QUESTION: Fast charge in a field-induced charged-device tester with a small ground plane

I am modelling a field-induced discharge tester with three capacitors. The device is a single conducting node. Ca joins it to the field plate, Cb joins it to ground, and Cf joins the field plate to ground. The plate is held at V through a large resistor. The device starts out neutral, and then a grounded pin touches it.

I want to reduce the ground-plane area, which lowers Cf. My model has V = 500 V and the assumed values Ca = 8 pF, Cb = 1.5 pF, Cf = 14 pF for the full plane and Cf = 5 pF for the reduced one, with Ca and Cb held fixed. How much charge passes through the pin in the fast pulse, before the supply can respond? I would like to see it derived in two different ways, with the assumptions of each.

ANSWER

The fast charge has magnitude

Q_fast = |V| · Ca/(Ca + Cb) · [Cb + Ca·Cf/(Ca + Cf)].

For your model this is 2.78 nC with the full plane and 1.93 nC with the reduced one. The first derivation compares the charges before and after the pulse. The second solves the circuit in time and finds the fast pulse as one of its two exponential modes.

CONVENTIONS AND STARTING STATE

Potentials are measured from ground: u is the potential of the device and w that of the field plate. Take V > 0, and count charge through the pin as positive when it flows from device to ground. Reversing the sign of V reverses every potential and charge below and leaves the magnitudes unchanged.

Three abbreviations, all of them capacitances, shorten the algebra:

P = Ca + Cb
S = Ca + Cf
K = Cb + Ca·Cf/(Ca + Cf)

The charges on the two nodes are

device: q_D = Ca(u − w) + Cb·u = P·u − Ca·w
plate: q_F = Ca(w − u) + Cf·w = S·w − Ca·u

Before contact the plate has settled at w = V, so no current flows in the resistor. The device is neutral, so q_D = 0. This gives P·u = Ca·V, and the starting potential of the device is

u0 = V·Ca/(Ca + Cb).

In your model u0 = 421 V for both ground planes, because u0 does not contain Cf.

DERIVATION 1: CHARGE BALANCE BEFORE AND AFTER

Step 1. Identify what is conserved. During the fast pulse the resistor passes no charge to the plate. The plate has no other conducting connection, so q_F keeps its starting value

q_F = S·V − Ca·u0.

The device charge is not conserved, because the pin connects the device to ground.

Step 2. Find the plate potential after the pulse. The device is then at u = 0, and the plate charge is S·w1, where w1 is the new plate potential. Equating the two expressions for q_F gives

S·w1 = S·V − Ca·u0,
w1 = V − Ca·u0/S.

The plate potential has therefore dropped by Ca·u0/S. In your model it falls from 500 V to 347 V with the full plane and to 241 V with the reduced one.

Step 3. Find the charge that left the device. Its charge was zero before the pulse and is −Ca·w1 afterwards. The charge that went through the pin to ground is the difference:

Q_fast = 0 − (−Ca·w1) = Ca·w1 = Ca·V − Ca²·u0/S.

Step 4. Put this in terms of u0. Neutrality gave Ca·V = P·u0, so

Q_fast = u0·(P − Ca²/S).

The bracket simplifies to

P − Ca²/S = Cb + Ca − Ca²/(Ca + Cf)
= Cb + Ca·Cf/(Ca + Cf)
= K.

Hence

Q_fast = u0·K = V · Ca/(Ca + Cb) · [Cb + Ca·Cf/(Ca + Cf)].

The bracket is the capacitance between the device and ground when the plate floats: Cb in parallel with the series pair Ca and Cf.

DERIVATION 2: THE CIRCUIT IN TIME

Here the plate is not declared isolated. The supply stays connected through a finite resistance R, and the spark and pin together are a constant resistance r. The fast charge then follows from the limit of large R.

Step 1. Write the current balances. Let y = w − V be the departure of the plate from the supply potential. After contact at t = 0 the currents leaving each node add to zero:

device: P·du/dt − Ca·dy/dt + u/r = 0
plate: S·dy/dt − Ca·du/dt + y/R = 0

The starting values are u(0) = u0 and y(0) = 0.

Step 2. Take Laplace transforms. With U(s) = ∫ u(t)·e^(−st) dt from 0 to ∞, and Y(s) defined likewise from y, the balances become

(s·P + 1/r)·U − s·Ca·Y = P·u0
−s·Ca·U + (s·S + 1/R)·Y = −Ca·u0

The second equation gives Y = Ca(s·U − u0)/(s·S + 1/R). Insert this in the first, multiply by s·S + 1/R and collect terms:

U·[(s·P + 1/r)(s·S + 1/R) − s²·Ca²] = u0·[s(P·S − Ca²) + P/R].

Define D = P·S − Ca². Multiplying out gives D = Ca·Cb + Ca·Cf + Cb·Cf, which equals S·K. With B = P/R + S/r the transform is

U(s) = u0·(s·D + P/R) / (D·s² + B·s + 1/(r·R)).

Step 3. Locate the two decay rates. The discriminant of the denominator is

B² − 4D/(r·R) = (P/R − S/r)² + 4Ca²/(r·R),

which is positive. The roots are therefore real and distinct. All coefficients of the quadratic are positive, so both roots are negative. Call them −λ1 and −λ2, with λ1 > λ2 > 0. They satisfy

λ1 + λ2 = B/D,
λ1·λ2 = 1/(r·R·D).

Partial fractions give u(t) = A1·e^(−λ1·t) + A2·e^(−λ2·t), with

A1 = u0·[λ1 − P/(R·D)]/(λ1 − λ2),
A2 = u0·[P/(R·D) − λ2]/(λ1 − λ2).

Step 4. Integrate the pin current u/r. The charge passed by time t is

q(t) = Q1·(1 − e^(−λ1·t)) + Q2·(1 − e^(−λ2·t)),

where Q1 = A1/(r·λ1) and Q2 = A2/(r·λ2). The total for t → ∞ is U(0)/r. Setting s = 0 in the transform gives U(0) = u0·P·r, so

Q1 + Q2 = u0·P = Ca·V.

This total holds for every finite R.

Step 5. Let R grow without bound. Then B → S/r, and the larger rate tends to

λ1 → S/(r·D) = 1/(r·K).

The product of the rates shows that λ2 → 0, with R·λ2 → 1/S. In A1 both P/(R·D) and λ2 vanish, so A1 → u0. The charge of the fast mode is then

Q1 = A1/(r·λ1) → u0·K.

The slow charge Q2 = Ca·V − Q1 stays finite while its rate goes to zero. At any fixed t its contribution to q(t) therefore vanishes in the limit, which leaves

q(t) → u0·K·(1 − e^(−t/(r·K))).

For times long compared with r·K this reaches

Q_fast = u0·K = V · Ca/(Ca + Cb) · [Cb + Ca·Cf/(Ca + Cf)],

in agreement with the first derivation. The order of the limits matters. Taking R → ∞ first gives the fast charge u0·K, whereas taking t → ∞ first gives the total Ca·V.

Step 6. Determine what "large resistor" means. Keep the first correction in r/R and write g = Ca²/S², which also equals (P − K)/S. To this order λ2 = 1/(R·S), and the sum of the rates gives

λ1 = (1/(r·K))·(1 + g·r/R).

The amplitude becomes

A1 = u0·(1 − g·r/R).

Dividing A1 by r·λ1 gives

Q1 = u0·K·(1 − 2g·r/R).

The charge of the fast mode thus approaches u0·K when R is large compared with r. With the assumed values r = 25 Ω and R = 100 MΩ, the relative correction for the reduced plane is 1.9 × 10⁻⁷. The fast time r·K is 0.114 ns, and the slow time R·S is 1.30 ms.

Step 4 gives the charge q(t) passed by time t, plotted here for both ground planes with V = 500 V, Ca = 8 pF, Cb = 1.5 pF, r = 25 Ω and R = 100 MΩ. Each curve first levels off at its fast charge, 2.78 nC for the full plane and 1.93 nC for the reduced one. Much later, as the supply restores the plate, both rise to the same total Ca·V = 4 nC.

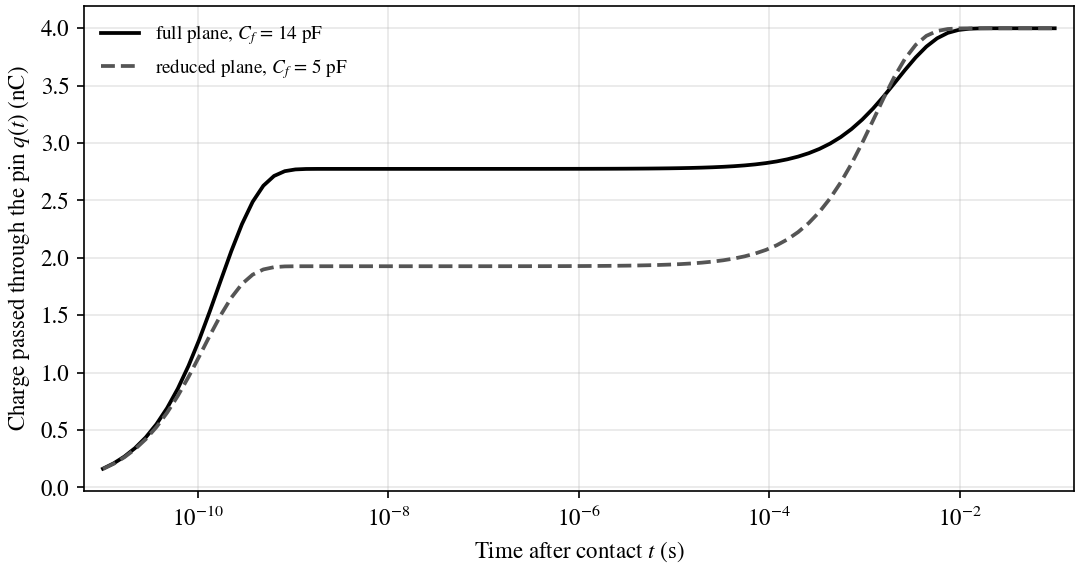

WHAT THE SMALLER GROUND PLANE DOES

With Ca, Cb and V fixed, Cf enters the fast charge through K, and

dK/dCf = Ca²/(Ca + Cf)² > 0.

A smaller Cf therefore means a smaller fast charge. For your two planes:

Full plane: Cf = 14 pF, K = 6.59 pF, Q_fast = 2.78 nC
Reduced plane: Cf = 5 pF, K = 4.58 pF, Q_fast = 1.93 nC

The total charge Ca·V is 4 nC in both cases. The fast share of it is K/P, which is 69.4 % for the full plane and 48.2 % for the reduced one. The rest,

Ca·V − u0·K = u0·Ca²/(Ca + Cf),

passes through the pin slowly, provided the pin stays in contact while the supply restores the plate to V.

The two extremes bracket the result. As Cf → 0, the fast charge tends to V·Ca·Cb/(Ca + Cb), the charge of Ca and Cb in series across V. As Cf → ∞, it tends to Ca·V, because the plate then holds its potential without help from the supply.

In the resistive model with R → ∞, the pin current is (u0/r)·e^(−t/(r·K)). Its peak u0/r does not depend on Cf and is 16.8 A for the assumed r. The reduced plane thus shortens the pulse and leaves its peak unchanged.

Since Q_fast is proportional to V, raising the plate voltage to 720 V would restore the full-plane fast charge with the reduced plane. The peak current would then rise by the same factor, 1.44.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

• The device, the plate and ground are each described by one potential at any instant.
• Ca, Cb and Cf are positive and constant from just before contact to the end of the pulse.
• The device is neutral and the plate has settled at V before contact.
• Any capacitance from the plate side of the resistor to ground is counted in Cf.

Derivation 1 adds two premises:

• No charge reaches the plate through the resistor during the pulse.
• The device is at ground potential when the pulse ends.

It needs no law for the spark. The resistance may vary in time, and the current may ring through an inductance, as long as the end state is the same. If the spark instead stops with the device at a potential u1, the two balances can be repeated. Conservation of plate charge makes the plate potential fall by Ca(u0 − u1)/S, and the charge through the pin is

P(u0 − u1) − Ca²(u0 − u1)/S = K(u0 − u1).

Derivation 2 replaces those two premises with others:

• The spark and pin act as a constant resistance r, with no inductance.
• The supply is an ideal source V behind a constant resistance R.
• The fast charge is defined by taking R → ∞ before t → ∞.

It does not assume an isolated plate or a grounded end state. Both follow from the limit: the plate receives no charge at fixed t as R → ∞, and u then decays to zero at the rate 1/(r·K).